\section*{Inversion eigenvalues and the Wilson loop: a BHZ well from its gaps and eigenphases}

\subsection*{Problem}

A HgTe/CdTe quantum well is described by the Bernevig--Hughes--Zhang (BHZ) model on a square lattice, with wave vectors in units of the inverse lattice constant:
\begin{equation}\label{eq:H}
\begin{aligned}
H(\mathbf k)&=\varepsilon(\mathbf k)+A\sin k_x\,s_z\tau_x+A\sin k_y\,\tau_y+m(\mathbf k)\,\tau_z,\\
m(\mathbf k)&=M+2B\,(2-\cos k_x-\cos k_y).
\end{aligned}
\end{equation}
Here $s_z$ is a Pauli matrix of spin, and the Pauli matrices $\tau_i$ act on an even orbital ($\tau_z=+1$) and an odd orbital ($\tau_z=-1$). Both orbitals sit on the lattice sites, and the origin is a site. The function $\varepsilon$ is smooth, periodic and even. Inversion is then $P=\tau_z$, with $PH(\mathbf k)P=H(-\mathbf k)$. We take $A>0$ and $B>0$; band inversion means $M<0$, the even level lying below the odd one at $\mathbf k=0$.

The three matrices $s_z\tau_x$, $\tau_y$, $\tau_z$ anticommute, so the energies are $\varepsilon\pm d$, each twofold, and the direct gap is
\begin{equation}\label{eq:gap}
E(\mathbf k)=2d,\qquad d=\sqrt{A^2(\sin^2k_x+\sin^2k_y)+m^2}.
\end{equation}
The two lower bands are called occupied. The function $\varepsilon$ drops out of the direct gap and of the eigenvectors, and is not sought.

At fixed $k_y$ write $k=k_x$, and let $\Pi(k)$ project on the occupied states. Parallel transport and the Wilson loop are defined by
\begin{equation}\label{eq:T}
T(k_2,k_1)=\lim_{L\to\infty}\Pi(k_2)\,\Pi(k_2-\delta)\cdots\Pi(k_1+\delta)\,\Pi(k_1),\qquad W=T(2\pi,0),
\end{equation}
with $\delta=(k_2-k_1)/L$ and $W$ acting on the occupied space at $k=0$. Its two eigenvalues are reported as $e^{\pm i\theta}$ with $0\le\theta\le\pi$.

The following data are made for the exercise, so the parameters inferred from them belong to the model. Their errors are independent and have zero mean.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard deviation\\
\hline
Gap $E_\Gamma$ at $\Gamma=(0,0)$ & 21 meV & $\sigma_\Gamma=1$ meV\\
Gap $E_X$ at $X=(\pi,0)$ & 204 meV & $\sigma_X=4$ meV\\
Gap $E_Q$ at $Q=(\pi/2,0)$ & 172 meV & $\sigma_Q=3$ meV\\
$\theta$ at $k_y=0$ & 3.13 rad & $\sigma_\theta=0.02$ rad\\
$\theta$ at $k_y=\pi$ & 0.01 rad & $\sigma_\theta=0.02$ rad\\
$\theta$ at $k_y=\pi/6$ & 0.96 rad & $\sigma_\theta=0.02$ rad\\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] For $N$ occupied bands on an inversion-symmetric line, find what the inversion eigenvalues at $k=0$ and $k=\pi$ imply for the spectrum of $W$.
\item[(b)] Apply the result to the lines $k_y=0$ and $k_y=\pi$, and locate $M/B$.
\item[(c)] Determine $M$, $B$ and $A$.
\item[(d)] Carry the errors of the data through to the parameters.
\item[(e)] Predict $\theta$ at $k_y=\pi/6$ with its uncertainty, and compare with the datum.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The spectrum of the Wilson loop}

The premises are these: $H(k)$ is smooth and $2\pi$-periodic; a gap separates the $N$ occupied bands from the others at every $k$; and a unitary, $k$-independent $P$ with $P^2=1$ satisfies $PH(k)P=H(-k)$. It follows that $P\Pi(k)P=\Pi(-k)$. At $k=0$ and $k=\pi$ the operator $P$ therefore commutes with $\Pi$, and the occupied space splits into $n_+(k)$ even and $n_-(k)$ odd states, with $n_++n_-=N$.

Each projection in \eqref{eq:T} changes the norm of an occupied state by an amount of order $\delta^2$. The $L$ steps together change it by order $\delta$, so in the limit $T$ maps one occupied space unitarily onto the other. Reversing the order of the projectors gives $T(k_1,k_2)=T(k_2,k_1)^\dagger$.

Let $U=T(\pi,0)$ be the transport along the first half of the loop. Periodicity and inversion turn the second half into
\begin{equation}
T(2\pi,\pi)=T(0,-\pi)=P\,T(0,\pi)\,P=PU^\dagger P.
\end{equation}
The loop thus factorises as
\begin{equation}\label{eq:fact}
W=S_0S_\pi,\qquad S_0=P\big|_{\text{occupied at }0},\qquad S_\pi=U^\dagger PU.
\end{equation}
Both factors are Hermitian and square to one. The eigenvalues of $S_0$ are the parities at $k=0$, and those of $S_\pi$ are the parities at $k=\pi$. From \eqref{eq:fact},
\begin{equation}\label{eq:inv}
S_0WS_0=S_\pi S_0=W^{-1},
\end{equation}
so $W$ is unitarily equivalent to its inverse. Since $W$ is unitary, every non-real eigenvalue has the same multiplicity as its complex conjugate.

To count the real eigenvalues, let $V_\xi$ and $V'_\zeta$ be the eigenspaces of $S_0$ and $S_\pi$ with eigenvalues $\xi=\pm1$ and $\zeta=\pm1$. A vector lying in both is an eigenvector of $W$ with eigenvalue $\xi\zeta$. Two subspaces of an $N$-dimensional space obey
\begin{equation}
\dim\,(V_\xi\cap V'_\zeta)\ \ge\ n_\xi(0)+n_\zeta(\pi)-N.
\end{equation}
Put $a=n_-(0)-n_-(\pi)$ and $b=n_+(0)-n_-(\pi)$. For $(\xi,\zeta)=(-,+)$ and $(+,-)$ the right-hand side equals $a$ and $-a$; for $(+,+)$ and $(-,-)$ it equals $b$ and $-b$. The multiplicities of the eigenvalues $-1$ and $+1$ therefore satisfy
\begin{equation}\label{eq:bounds}
N_{-1}\ge|n_-(0)-n_-(\pi)|,\qquad N_{+1}\ge|n_+(0)-n_-(\pi)|.
\end{equation}

Now $|a|+|b|=\max(|a+b|,|a-b|)$, where $a+b=n_+(\pi)-n_-(\pi)$ and $a-b=n_-(0)-n_+(0)$. The number of eigenvalues that \eqref{eq:bounds} leaves open is consequently
\begin{equation}\label{eq:rest}
N-|a|-|b|=2n_s,\qquad n_s=\min\{n_+(0),\,n_-(0),\,n_+(\pi),\,n_-(\pi)\}.
\end{equation}
Equation \eqref{eq:fact} gives $\det W=(-1)^{n_-(0)+n_-(\pi)}=(-1)^a$, while the spectrum gives $\det W=(-1)^{N_{-1}}$. Hence $N_{-1}-|a|$ is even. The non-real eigenvalues are even in number, so by \eqref{eq:rest} $N_{+1}-|b|$ is even too. The open eigenvalues thus form $n_s$ complex-conjugate pairs, any of which may coincide at $+1$ or at $-1$. If $n_s=0$, the parities fix the whole spectrum.

\subsubsection*{(b) The lines $k_y=0$ and $k_y=\pi$}

Inversion maps each of these lines onto itself, up to a reciprocal lattice vector. The first contains the invariant points $\Gamma$ and $X$, the second $Y=(0,\pi)$ and $R=(\pi,\pi)$. At these four points the sines in \eqref{eq:H} vanish and $H=\varepsilon+mP$, with
\begin{equation}\label{eq:masses}
m_\Gamma=M,\qquad m_X=m_Y=M+4B,\qquad m_R=M+8B.
\end{equation}
By \eqref{eq:gap} the direct gap is open throughout the zone when none of these masses vanishes, and the premises of (a) then hold with $N=2$.

Both occupied states are odd where $m>0$ and even where $m<0$. Thus $n_-$ is $2$ or $0$, and $n_s=0$ on both lines. If the masses at the two invariant points of a line have opposite signs, then $|a|=2$ and both eigenvalues are $-1$. If they have equal signs, then $|b|=2$ and both eigenvalues are $+1$. The four possible cases are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Range & $n_-(\Gamma)$ & $n_-(X)=n_-(Y)$ & $n_-(R)$ & $\theta(k_y=0)$ & $\theta(k_y=\pi)$\\
\hline
$M>0$ & 2 & 2 & 2 & $0$ & $0$\\
$-4B<M<0$ & 0 & 2 & 2 & $\pi$ & $0$\\
$-8B<M<-4B$ & 0 & 0 & 2 & $0$ & $\pi$\\
$M<-8B$ & 0 & 0 & 0 & $0$ & $0$\\
\hline
\end{tabular}
\end{center}

The readings 3.13 rad and 0.01 rad lie within one standard deviation of $\pi$ and $0$, respectively. They select the second row:
\begin{equation}\label{eq:window}
-4B<M<0.
\end{equation}
The bands are inverted at $\Gamma$ and at none of the other three points.

The model is time-reversal symmetric, because its spin-down block at $\mathbf k$ is the complex conjugate of its spin-up block at $-\mathbf k$. With inversion symmetry and an open direct gap, the Fu--Kane parity criterion applies. It gives $(-1)^\nu=\operatorname{sgn}(m_\Gamma m_Xm_Ym_R)=-1$, so the occupied bands have the $\mathbb Z_2$ index $\nu=1$.

\subsubsection*{(c) The parameters}

At the three points of the table, \eqref{eq:gap} reads
\begin{equation}
E_\Gamma=2|M|,\qquad E_X=2|M+4B|,\qquad E_Q=2\sqrt{A^2+m_Q^2},
\end{equation}
where $m_Q=M+2B=(m_\Gamma+m_X)/2$. The convention $B>0$ means $m_X>m_\Gamma$, and the data have $E_X>E_\Gamma$, that is $|m_X|>|m_\Gamma|$. Together these require $m_X=+E_X/2$. The sign $\eta=\pm1$ of $M$ stays free, and
\begin{equation}\label{eq:sol}
M=\frac{\eta E_\Gamma}{2},\qquad B=\frac{E_X-\eta E_\Gamma}{8},\qquad m_Q=\frac{E_X+\eta E_\Gamma}{4},\qquad A=\sqrt{\frac{E_Q^2}{4}-m_Q^2}.
\end{equation}
Both signs give a real $A$, so two parameter sets reproduce all three gaps:

\begin{center}
\begin{tabular}{cccccc}
\hline
$\eta$ & $M$ (meV) & $B$ (meV) & $m_Q$ (meV) & $A$ (meV) & $\theta(k_y=0)$\\
\hline
$-1$ & $-10.5$ & $28.1$ & $45.75$ & $72.8$ & $\pi$\\
$+1$ & $10.5$ & $22.9$ & $56.25$ & $65.1$ & $0$\\
\hline
\end{tabular}
\end{center}

Condition \eqref{eq:window} selects $\eta=-1$. Both sets have $m_Y>0$ and $m_R>0$, and both predict $\theta=0$ at $k_y=\pi$. That line checks the model, while the line $k_y=0$ decides between the sets.

\subsubsection*{(d) Propagation of the errors}

The eigenphases on the two symmetric lines enter through a discrete choice. Within each row of the table in (b) they do not depend on $M$, $B$ or $A$. We assign each reading to the nearer of $0$ and $\pi$, so an assignment changes when a reading crosses $\pi/2$. Both readings are at least 78 standard deviations from that threshold, to the figures shown. Smaller shifts leave \eqref{eq:sol} unchanged, and $\sigma_\theta$ does not appear in the errors of the parameters.

The gaps enter continuously, and we work to first order in their errors at $\eta=-1$. Differentiating $m_Q$ and $A$ in \eqref{eq:sol} gives
\begin{equation}
\delta A=\frac{E_Q\,\delta E_Q-m_Q\,(\delta E_X-\delta E_\Gamma)}{4A}.
\end{equation}
Together with the linear relations in \eqref{eq:sol}, this yields
\begin{equation}\label{eq:J}
\begin{pmatrix}\delta M\\ \delta B\\ \delta A\end{pmatrix}
=J\begin{pmatrix}\delta E_\Gamma\\ \delta E_X\\ \delta E_Q\end{pmatrix},\qquad
J=\begin{pmatrix}-1/2&0&0\\ 1/8&1/8&0\\ \frac{m_Q}{4A}&-\frac{m_Q}{4A}&\frac{E_Q}{4A}\end{pmatrix}.
\end{equation}
For independent errors the covariance matrix of the parameters is $C=J\operatorname{diag}(\sigma_\Gamma^2,\sigma_X^2,\sigma_Q^2)\,J^{\mathsf T}$. Its diagonal gives
\begin{equation}
\sigma_M=\frac{\sigma_\Gamma}{2},\qquad
\sigma_B=\frac{\sqrt{\sigma_\Gamma^2+\sigma_X^2}}{8},\qquad
\sigma_A=\frac{\sqrt{E_Q^2\sigma_Q^2+m_Q^2(\sigma_\Gamma^2+\sigma_X^2)}}{4A},
\end{equation}
and the inferred parameters are
\begin{equation}\label{eq:result}
\begin{aligned}
M&=(-10.5\pm0.5)\ \text{meV},\\
B&=(28.1\pm0.5)\ \text{meV},\\
A&=(72.8\pm1.9)\ \text{meV}.
\end{aligned}
\end{equation}
The gap at $Q$ supplies 88 per cent of the variance of $A$. The parameters share data, so their errors are correlated:
\begin{equation}
C_{MB}=-\frac{\sigma_\Gamma^2}{16},\qquad
C_{MA}=-\frac{m_Q\sigma_\Gamma^2}{8A},\qquad
C_{BA}=\frac{m_Q(\sigma_\Gamma^2-\sigma_X^2)}{32A}.
\end{equation}
Divided by the respective products of standard deviations, these give the correlation coefficients $-0.24$, $-0.08$ and $-0.30$.

The wrong choice of $\eta$ would displace $M$ by 42 of its standard deviations, $B$ by 10 and $A$ by 4.1. No residual in the three gaps would reveal this error, since both sets fit them.

\subsubsection*{(e) The line $k_y=\pi/6$}

Inversion maps this line to $k_y=-\pi/6$, so \eqref{eq:bounds} does not apply and the eigenphase has to be calculated. Put $q=\sin k_y>0$. The spin-up block is $\varepsilon+\mathbf d\cdot\boldsymbol\tau$ with $\mathbf d=(A\sin k,\,Aq,\,m)$. The polar angles of $\mathbf d$ and the occupied eigenvector are
\begin{equation}
\cos\chi=\frac md,\qquad \varphi=\frac\pi2-\arctan\frac{\sin k}{q},\qquad
|v\rangle=\begin{pmatrix}e^{-i\varphi}\sin(\chi/2)\\ -\cos(\chi/2)\end{pmatrix}.
\end{equation}
For $q>0$ this vector is smooth and periodic in $k$. Each step in \eqref{eq:T} contributes $\langle v(k+\delta)|v(k)\rangle=1-\delta\,\langle v|\partial_kv\rangle+O(\delta^2)$, so the eigenvalue of $W$ is $e^{i\gamma}$ with
\begin{equation}
\gamma=\oint i\langle v|\partial_kv\rangle\,dk=\frac12\oint(1-\cos\chi)\,\partial_k\varphi\,dk,\qquad
\partial_k\varphi=-\frac{q\cos k}{\sin^2k+q^2}.
\end{equation}
The term without $\cos\chi$ integrates to zero, and the remaining integrand is even in $k$. In the spin-down block $\varphi$ is replaced by $\pi-\varphi$, which reverses $\gamma$. The eigenvalues are therefore $e^{\pm i\theta}$, with
\begin{equation}\label{eq:theta}
\theta=-\gamma=-q\int_0^\pi\frac{m}{d}\,\frac{\cos k}{\sin^2k+q^2}\,dk.
\end{equation}
As $q\to0^+$ the factor $q/(\sin^2k+q^2)$ concentrates at the two end points with weight $\pi/2$ each. Then $\theta\to(\pi/2)\,[\operatorname{sgn}m(k=\pi)-\operatorname{sgn}m(k=0)]$, which reproduces the table in (b).

At $k_y=\pi/6$, numerical integration of \eqref{eq:theta} with the parameters \eqref{eq:result} gives $\theta=0.945$ rad. For its error we need the derivatives $\theta_p=\partial\theta/\partial p$. They follow from
\begin{equation}
\frac{\partial}{\partial m}\frac md=\frac{A^2(\sin^2k+q^2)}{d^3},\qquad
\frac{\partial}{\partial A}\frac md=-\frac{Am(\sin^2k+q^2)}{d^3}.
\end{equation}
With $g=\partial m/\partial B=2(2-\cos k-\cos k_y)$,
\begin{equation}
\begin{aligned}
\theta_M&=-A^2q\int_0^\pi\frac{\cos k}{d^3}\,dk=-0.02220\ \text{rad/meV},\\
\theta_B&=-A^2q\int_0^\pi\frac{g\cos k}{d^3}\,dk=-0.00349\ \text{rad/meV},\\
\theta_A&=Aq\int_0^\pi\frac{m\cos k}{d^3}\,dk=-0.00185\ \text{rad/meV}.
\end{aligned}
\end{equation}
Because $m=M+Bg$, they satisfy $M\theta_M+B\theta_B+A\theta_A=0$. The eigenphase is thus unchanged by a common rescaling of the parameters, and the energy scale has to come from the gaps.

To include the correlations, we return to the independent data by \eqref{eq:J}. This gives $\delta\theta=c_\Gamma\,\delta E_\Gamma+c_X\,\delta E_X+c_Q\,\delta E_Q$, where
\begin{equation}
c_\Gamma=-\frac{\theta_M}{2}+\frac{\theta_B}{8}+\frac{m_Q\theta_A}{4A},\qquad
c_X=\frac{\theta_B}{8}-\frac{m_Q\theta_A}{4A},\qquad
c_Q=\frac{E_Q\theta_A}{4A}.
\end{equation}
The three contributions are $|c_\Gamma|\sigma_\Gamma=0.0104$ rad, $|c_X|\sigma_X=0.0006$ rad and $|c_Q|\sigma_Q=0.0033$ rad, the largest coming from the gap at $\Gamma$. Added in quadrature they give
\begin{equation}
\theta_{\text{pred}}=(0.945\pm0.011)\ \text{rad}.
\end{equation}

The datum 0.96 rad was not used in \eqref{eq:sol}, so its variance adds to that of the prediction. The difference between datum and prediction is $(0.015\pm0.023)$ rad, less than one standard deviation. The rejected set $\eta=+1$ gives $\theta=0.51$ rad in \eqref{eq:theta}, which lies $23\,\sigma_\theta$ below the datum. The line $k_y=\pi/6$ therefore confirms the inverted set \eqref{eq:result}, which the double eigenvalue $-1$ at $k_y=0$ selected.

The comparison of the two sets extends to all lines between $k_y=0$ and $k_y=\pi$ when \eqref{eq:theta} is evaluated as a function of $k_y$, as plotted for the parameters found in (c) together with the three readings. Although both sets reproduce the same three gaps, the eigenphase of the inverted set ($M=-10.5$ meV) runs from $\pi$ to $0$, while that of the rejected set ($M=10.5$ meV) starts at $0$ and returns to it. The readings at $k_y=0$ and $k_y=\pi/6$ agree only with the inverted set, and at $k_y=\pi$ the two curves meet.

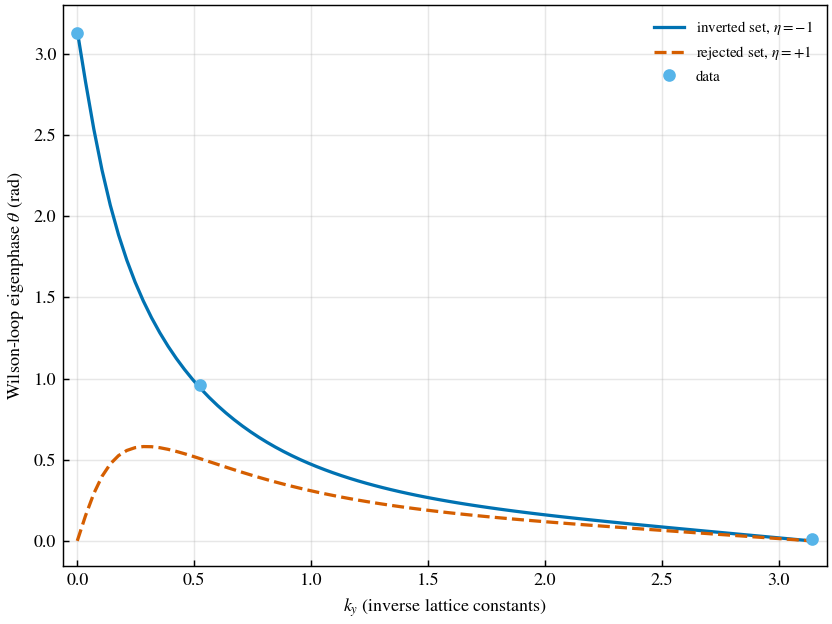

